Question: Why does a short superconducting bridge obey I = Ic sin φ, and what fixes its Ic RN?

Two superconducting banks are joined by a short neck of the same metal, with no tunnel barrier anywhere. The Aslamazov–Larkin result says that close to Tc such a neck carries a supercurrent I = Ic sin φ, and that in a dirty metal the product of Ic and the normal resistance RN is about 635 µV per kelvin times (Tc − T).

I would have expected a current proportional to the phase gradient, hence to φ, and a product that depends on the size of the neck and on the mean free path. How does the sine come out of the Ginzburg–Landau equation? Why may one drop the terms without derivatives? And how do the material constants cancel? I would also like to see the numbers for a model of a Pb point contact with an assumed Tc of 7.2 K.

Answer

The sine arises because, in a short bridge, the complex order parameter interpolates linearly between its values in the banks, so that its modulus dips as the phase difference grows. The geometry cancels from Ic RN because the order parameter and the normal-state potential obey the same Laplace problem. The mean free path cancels because, in a dirty metal, the supercurrent and the normal current are both proportional to the normal conductivity.

1. Premises and conventions

I use SI units. The elementary charge e is positive and a pair has charge −2e. A star on a field denotes complex conjugation, while m* is the mass parameter of Ginzburg–Landau (GL) theory. The current I is the electric current from the left bank to the right bank, and φ is the phase of the left bank minus that of the right bank.

(P1) The state is stationary and is described by mean-field theory, without fluctuations. The reduced temperature t = (Tc − T)/Tc is positive and small, and we work to leading order in t.

(P2) The bridge occupies 0 ≤ x ≤ L and has a constant cross-section A and insulating side walls. It is thin enough for the order parameter ψ to be taken as a function of x alone.

(P3) Banks and bridge are made of one homogeneous metal. The banks are rigid: up to the ends of the bridge, each keeps the equilibrium modulus of ψ and a uniform phase.

(P4) There is no applied magnetic field and the field of the current itself is left out, so the vector potential can be set to zero.

(P5) The bridge is short: L ≪ ξ, with ξ the GL coherence length defined below.

A further premise, on the microscopic nature of the metal, enters in section 7.

2. The equation for the bridge

With a vector potential 𝒜, the GL free energy is

E = ∫ [ α|ψ|² + (β/2)|ψ|⁴ + |(−iħ∇ + 2e𝒜)ψ|²/(2m*) ] dV,   (1)

where β > 0 and, below Tc, α < 0. The part of the integrand linear in 𝒜 is (2eħ/m*) 𝒜·Im(ψ*∇ψ). The current density is j = −δE/δ𝒜, which at 𝒜 = 0 gives

j = −(2eħ/m*) Im(ψ*∇ψ).   (2)

Now set 𝒜 = 0, vary ψ* and integrate the gradient term by parts. The volume term gives

−(ħ²/2m*) ∇²ψ + αψ + β|ψ|²ψ = 0,   (3)

and the surface term requires the normal derivative of ψ to vanish at an insulating wall.

The uniform superconducting solution of (3) has |ψ|² = ψ∞² = |α|/β. Define ξ² = ħ²/(2m*|α|) and f = ψ/ψ∞. Dividing (3) by −|α|ψ∞ gives

ξ²∇²f + (1 − |f|²) f = 0.   (4)

In the bridge, put s = x/L and let a prime denote d/ds. A common phase factor affects neither (2) nor (4), so we may give the right bank phase zero. Premises P2 and P3 then turn (4) into

f″ = −ε (1 − |f|²) f,   f(0) = exp(iφ),   f(1) = 1,   (5)

with ε = L²/ξ². The current is A times (2):

I = −I₀ Im(f* f′),   I₀ = 2eħψ∞²A/(m*L).   (6)

It is the same at every s. Indeed, the derivative of Im(f* f′) is Im(|f′|² + f* f″), and by (5) both terms in this bracket are real.

3. The short bridge

The length of the bridge enters (5) through the single parameter ε, which is small by P5. At zeroth order in ε the equation is f″ = 0; section 5 bounds the error of this step. The solution with the right end values is

f₀(s) = (1 − s) exp(iφ) + s.   (7)

Its derivative is the constant 1 − exp(iφ), so

f₀* f₀′ = [(1 − s) exp(−iφ) + s] [1 − exp(iφ)]
= (1 − s) [exp(−iφ) − 1] + s [1 − exp(iφ)].

The imaginary part is −(1 − s) sin φ − s sin φ = −sin φ. Inserting it in (6) gives

I = Ic sin φ,   Ic = I₀ = 2eħψ∞²A/(m*L).   (8)

This is the Aslamazov–Larkin current–phase relation.

4. Why the current is not proportional to φ

Write f = |f| exp(iθ). Equation (6) becomes I = −I₀|f|²θ′, so the current is proportional to the phase gradient, as you expected, but with the weight |f|². If the modulus stayed at 1, a constant current would require a constant θ′ = −φ, and we would have I = I₀φ. The modulus of (7), however, is given by

|f₀|² = (1 − s)² + s² + 2s(1 − s) cos φ = 1 − 4s(1 − s) sin²(φ/2).   (9)

At the centre this equals cos²(φ/2). In the complex plane, f₀ runs along the chord between two points of the unit circle, and the chord passes closer to the origin as φ grows from 0 to π. At φ = π we have f₀ = 2s − 1. This function is real, so it carries no current, and it vanishes at the centre. At φ = 2π the uniform state is restored.

The free energy shows why the chord is preferred to the arc. Insert ψ = ψ∞f in (1), subtract the energy of the uniform state, and use |α| = ħ²/(2m*ξ²). What remains is

E(φ) = (EJ/2) ∫₀¹ [ |f′|² + (ε/2)(1 − |f|²)² ] ds,   (10)

with EJ = ħ²ψ∞²A/(m*L) = ħI₀/(2e). Along the arc, f = exp[iφ(1 − s)], the gradient integral is φ². Along the chord it is 4 sin²(φ/2), which is smaller for every nonzero φ. The price of lowering the modulus is the second term of (10), and that carries the small factor ε.

For ε → 0 we therefore get E(φ) = EJ(1 − cos φ). The derivative (2e/ħ) dE/dφ reproduces (8), including its sign.

5. The error made by setting f″ = 0

First, every solution of (5) has |f| ≤ 1. To see this, put p = |f|². Equation (5) gives

p″ = 2|f′|² + 2 Re(f* f″) = 2|f′|² − 2εp(1 − p).

Since p = 1 at both ends, any value above 1 would imply an interior maximum with p > 1, where p″ ≤ 0. But for p > 1 the right-hand side is positive, which is a contradiction.

Next, let g = (1 − |f|²) f. Its modulus is y(1 − y²) with y = |f| between 0 and 1. This expression peaks at y = 1/√3, so |g| ≤ 2/(3√3).

Integrating f″ = −εg twice with the end values of (5) gives

f(s) = f₀(s) + ε ∫₀¹ K(s, r) g(r) dr,   (11)

where K = r(1 − s) for r < s and K = s(1 − r) for r > s. The kernel vanishes at s = 0 and s = 1, and its slope in s jumps by −1 at s = r, so (11) satisfies both the equation and the end conditions. It is non-negative, and its integral over r is s(1 − s)/2, which is at most 1/8. Hence

|f − f₀| ≤ ε/(12√3)

throughout the bridge, for every φ.

The current can be evaluated at any point, so take s = 0. Differentiating (11) there gives

f′(0) = 1 − exp(iφ) + ε ∫₀¹ (1 − r) g(r) dr.

With f*(0) = exp(−iφ), equation (6) becomes

I/I₀ = sin φ − ε ∫₀¹ (1 − r) Im[exp(−iφ) g(r)] dr.   (12)

The integral of 1 − r is 1/2, so the bound on g yields

|I/I₀ − sin φ| ≤ ε/(3√3).   (13)

This justifies dropping the terms without derivatives: the relative weight of their effect on the current vanishes at least as fast as L²/ξ².

To find the first correction itself, replace f by f₀ inside g, which changes (12) at order ε². From (9), 1 − |f₀|² = 2r(1 − r)(1 − cos φ), and from (7), Im[exp(−iφ) f₀] = −r sin φ. The integral of r²(1 − r)² from 0 to 1 is 1/30, so

I/I₀ = sin φ + (ε/15)(1 − cos φ) sin φ + O(ε²).   (14)

The maximum moves away from φ = π/2 by an amount of order ε, and that shift affects its height at order ε². To first order the critical current is therefore I₀(1 + ε/15).

The sine follows the straight line I = I₀φ, which a modulus fixed at 1 would give, only at small φ; as the modulus dips, the current bends over and returns to zero at φ = π. The third curve of I/I₀ against φ is the first-order result (14), drawn with ε = 1, beyond the short-bridge range, to make the correction visible. Even then the first-order term only raises the maximum slightly and moves it a little above φ = π/2.

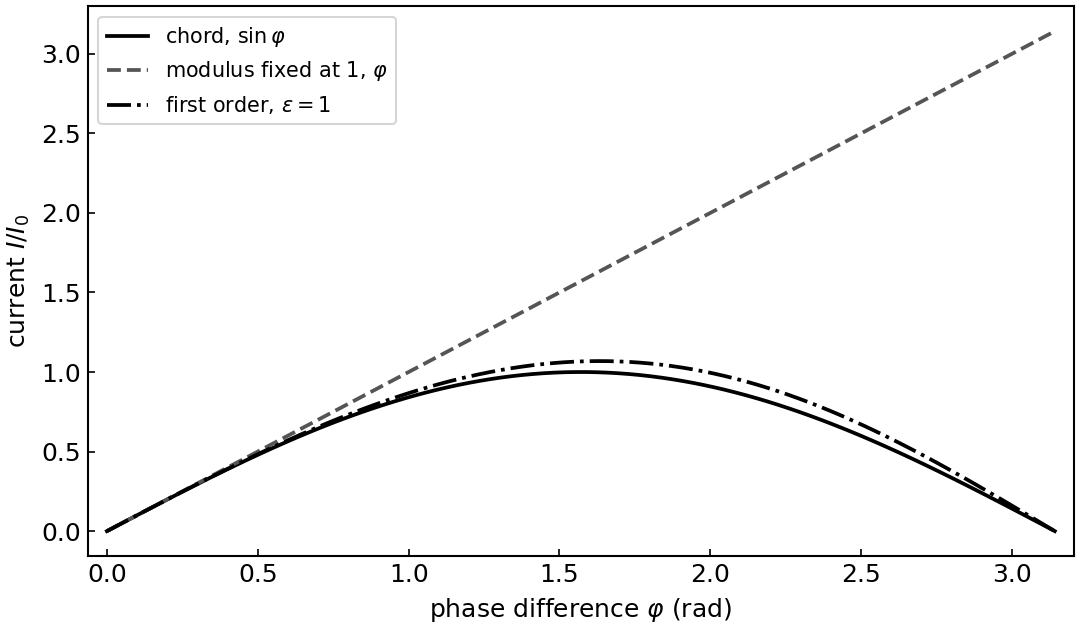

The energy gives a second route to (14). Since f₀ makes the gradient term of (10) stationary, the first-order change of E is the second term evaluated with f₀, namely EJ ε(1 − cos φ)²/30. Its derivative with respect to φ, multiplied by 2e/ħ, is the correction to the current in (14).

6. The geometry cancels from Ic RN

For this section, replace P2 and the rigid ends of P3 by a more general premise. The constriction has any shape, with insulating walls, and f passes from one bank value to the other within a region of size d ≪ ξ. When lengths are measured in units of d, the second term of (4) carries the factor d²/ξ². At zeroth order we are left with ∇²f = 0.

Let u be the real solution of ∇²u = 0 that tends to 0 in the left bank, tends to 1 in the right bank, and has zero normal derivative at the walls. Then

f = (1 − u) exp(iφ) + u

satisfies the equation and all the boundary conditions. The algebra of section 3, with u in place of s, gives Im(f*∇f) = −sin φ ∇u.

Define the length Λ = ∫ ∇u·dS, taken over a surface that cuts the constriction and is oriented from left to right. By the divergence theorem, Λ is the same for every such surface. Integrating (2) over it gives I = Ic sin φ again, with

Ic = (2eħψ∞²/m*) Λ.   (15)

Now take the same constriction in the normal state, and assume the local Ohm law j = −σ∇V with a uniform conductivity σ. Charge conservation gives ∇²V = 0, with zero normal derivative at the walls. If the left bank is held at the potential U and the right bank at zero, the solution is V = U(1 − u). The current is σUΛ, so RN = 1/(σΛ). Multiplying by (15) removes Λ:

Ic RN = 2eħψ∞²/(m*σ).   (16)

For the straight bridge, u = x/L and Λ = A/L, which returns (8) and RN = L/(σA).

7. The GL coefficients of a dirty metal

To evaluate (16) we need ψ∞²/m*, which GL theory leaves as a parameter. It follows from one more premise.

(P6) The metal is an isotropic, weak-coupling BCS superconductor with elastic, non-magnetic scattering. Its Fermi velocity is vF, its mean free path is ℓ, and its diffusion constant is D = vF ℓ/3. It is dirty: ℓ is small compared with the dimensions of the bridge and with ξD = √(ħD/(2πkB Tc)). For the gradient expansion below we also take ξD ≪ L.

A dirty superconductor obeys the Usadel equations, which I take as the microscopic starting point. They involve the pair potential Δ, the Matsubara energies ωₙ = (2n + 1)πkB T, the anomalous functions Fₙ and the normal functions Gₙ = √(1 − |Fₙ|²). With all sums running over n = 0, 1, 2, …, they read

(ħD/2)(Gₙ∇²Fₙ − Fₙ∇²Gₙ) = ωₙFₙ − ΔGₙ,   (17)

Δ ln(Tc/T) = 2πkB T Σ (Δ/ωₙ − Fₙ),   (18)

j = −(2πσkB T/e) Σ Im(Fₙ*∇Fₙ).   (19)

Equation (18) is the self-consistency condition, with the pairing interaction eliminated in favour of Tc. The phase convention for Δ is the same as for ψ.

Rearrange (17) as

Fₙ = (Δ/ωₙ) Gₙ + (ħD/(2ωₙ))(Gₙ∇²Fₙ − Fₙ∇²Gₙ).

There are two small parameters here. One is |Δ|²/ωₙ², which is small near Tc. The other is ħD/(2ωₙL²), which is largest for n = 0, where it equals ξD²/L² to leading order in t. At lowest order, Gₙ = 1 and Fₙ = Δ/ωₙ.

For the next order, put Gₙ = 1 − |Δ|²/(2ωₙ²) in the first term and the lowest-order values in the second. Dropping squares and products of the small parameters leaves

Fₙ = Δ/ωₙ + ħD∇²Δ/(2ωₙ²) − |Δ|²Δ/(2ωₙ³).   (20)

We need two sums. Removing the even terms from the series for the Riemann function ζ(k) gives Σ 1/(2n + 1)ᵏ = (1 − 2⁻ᵏ) ζ(k). This is π²/8 for k = 2 and 7ζ(3)/8 for k = 3. Therefore

Σ 1/ωₙ² = 1/(8kB²T²),   Σ 1/ωₙ³ = 7ζ(3)/(8π³kB³T³).   (21)

Insert (20) in (18), where the terms Δ/ωₙ cancel. To leading order in t we may replace ln(Tc/T) by t, and T by Tc in the coefficients. The result is

[πħD/(8kB Tc)] ∇²Δ + tΔ − [7ζ(3)/(8π²kB²Tc²)] |Δ|²Δ = 0.   (22)

Let Δ∞ be the modulus of the uniform solution, that is, the gap in the banks. Dividing (22) by tΔ∞ gives equation (4) for f = Δ/Δ∞, with

Δ∞² = 8π²kB²Tc (Tc − T)/(7ζ(3)),   ξ² = πħD/(8kB(Tc − T)).   (23)

These expressions are consistent with the expansion. The ratio Δ∞²/(πkB Tc)² equals 8t/(7ζ(3)), which is small by P1. Also ξ² = π²ξD²/(4t), so for small enough t there is a range of lengths with ξD ≪ L ≪ ξ.

For the current, insert the lowest-order Fₙ = Δ/ωₙ in (19) and use the first sum in (21):

j = −[πσ/(4e kB Tc)] Im(Δ*∇Δ) = −[πσΔ∞²/(4e kB Tc)] Im(f*∇f).   (24)

Equation (2) gives the same current as −(2eħψ∞²/m*) Im(f*∇f). Comparing the coefficients,

2eħψ∞²/m* = πσΔ∞²/(4e kB Tc).   (25)

The current depends on ψ∞ and m* through this combination alone, so no value of m* has to be chosen.

8. The product Ic RN

Substituting (25) in (16) cancels the conductivity:

Ic RN = πΔ∞²/(4e kB Tc).   (26)

By (23), Δ∞ does not contain D, so the mean free path has dropped out along with the geometry. Inserting Δ∞² also cancels the factor Tc in the denominator:

Ic RN = [2π³/(7ζ(3))] (kB/e)(Tc − T).   (27)

The number in square brackets is 7.370, and kB/e is 86.17 µV/K. Under premises P1 to P6, and at zeroth order in L²/ξ², the bridge thus carries I = Ic sin φ with

Ic RN = (635 µV/K) × (Tc − T).

9. Numbers for a model Pb point contact

Represent the contact as a neck of square cross-section between rigid banks, obeying P1 to P6. Weak coupling and all the following parameters are assumptions of the model, so the results belong to the model and are not measured properties of lead:

Tc = 7.2 K
Fermi velocity vF = 2.0 × 10⁶ m/s
mean free path ℓ = 6 nm
normal resistivity 1/σ = 5.0 × 10⁻⁸ Ω m
length L = 120 nm
side of the cross-section = 30 nm, so that A = 900 nm²

Take the temperature T = 7.1 K, for which t = 0.0139.

The diffusion constant is D = 40 cm²/s, which gives ξD = 26.0 nm. Equation (23) gives ξ = 346 nm and Δ∞ = 0.224 meV. The lengths are in the order ℓ < ξD < L < ξ that the premises call for. The three expansion parameters are

Δ∞²/(πkB Tc)² = 0.013,   ξD²/L² = 0.047,   ε = L²/ξ² = 0.12.

The normal resistance is RN = L/(σA) = 6.67 Ω. Equation (27) gives Ic RN = 63.5 µV, and hence

Ic = 9.53 µA.

The coupling energy is EJ = ħIc/(2e) = 19.6 meV, or 32 times kB T.

Within the GL equation, the bound (13) limits the departure of the current from Ic sin φ to 2.3 % of Ic at any phase. The first-order term in (14) raises the maximum current by 0.80 %. To this accuracy in ε, the model contact at 7.1 K carries I = (9.53 µA) sin φ.